In a hydrogen-like ion, the relativistic 1s electron has a large radial part $P$ and a small one $Q$. If the nucleus is a point of charge $Z$, the Dirac equation makes their ratio the same at every distance $r$:

$$\frac{Q}{P}=\frac{(\gamma-1)\,c}{Z},\qquad \gamma=\sqrt{1-Z^2/c^2},$$

with $c=137.036$ in atomic units. For mercury, $Z=80$, this gives $\gamma=0.812$ and $Q/P=-0.322$. A nucleus of finite size forces the ratio to zero at the centre, so the formula must fail there. How far out does the failure reach? The figure answers this for one electron bound to a Gaussian-shaped nuclear charge. The rms radius of 5.5 fm is roughly that of mercury; the two smaller nuclei are fictitious and serve to show what sets the scale.

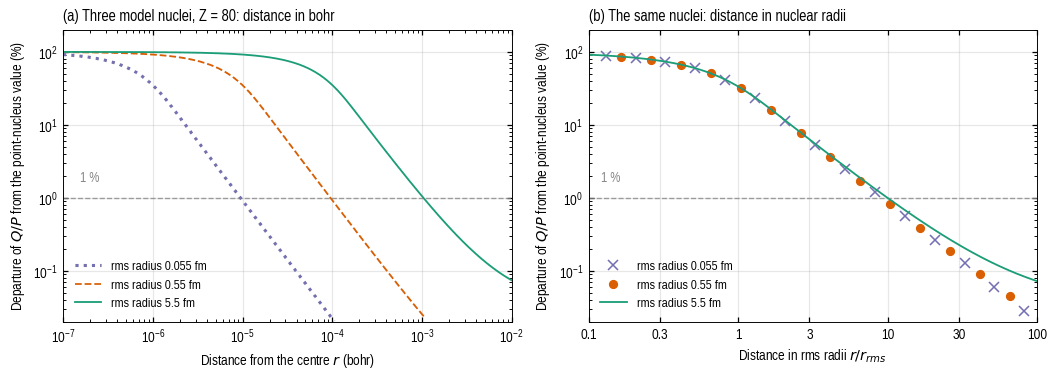

In panel (a) the three curves cross the 1 % line about a decade apart, as their radii are. Measured in nuclear radii, in panel (b), the crossings nearly coincide. The formula is therefore good to 1 % **from about ten rms radii outwards**, up to the edge of the plot at a hundred. For the mercury-sized nucleus the range begins near $10^{-3}$ bohr, about a twelfth of the atomic length $1/Z=0.0125$ bohr.

Ten radii is far outside the charge. Already at three radii the potential differs from $-Z/r$ by less than one part in a million; now read the height of the solid curve there. The electron feels a point charge, yet its ratio $Q/P$ is not that of a point nucleus.

The reason is that close to a point charge the Dirac equation has two solutions, one varying as $r^{\gamma}$ and one as $r^{-\gamma}$. For a point nucleus the second is discarded. A finite nucleus brings some of it back, because the outer wave must join a smooth interior. Relative to the first solution this admixture fades as $r^{-2\gamma}=r^{-1.62}$, so a tenfold gain in accuracy costs a factor $10^{1/1.62}\approx4$ in distance. The straight stretch between 10 % and 1 % in panel (b) has this slope.

Use the rule once more: 0.1 % should be reached near forty radii. The circles and crosses comply. Follow the solid line down to the same level and see how much further it has to go. For this nucleus forty radii is 0.0042 bohr, a third of $1/Z$, and the simple powers of $r$ hold only where $r$ is much smaller than $1/Z$. The factor of four per decade thus needs a nucleus far smaller than the atom's inner shell, with $r$ between the two lengths. The 1 % criterion is less demanding, and all three nuclei meet it at nearly the same multiple of their radius.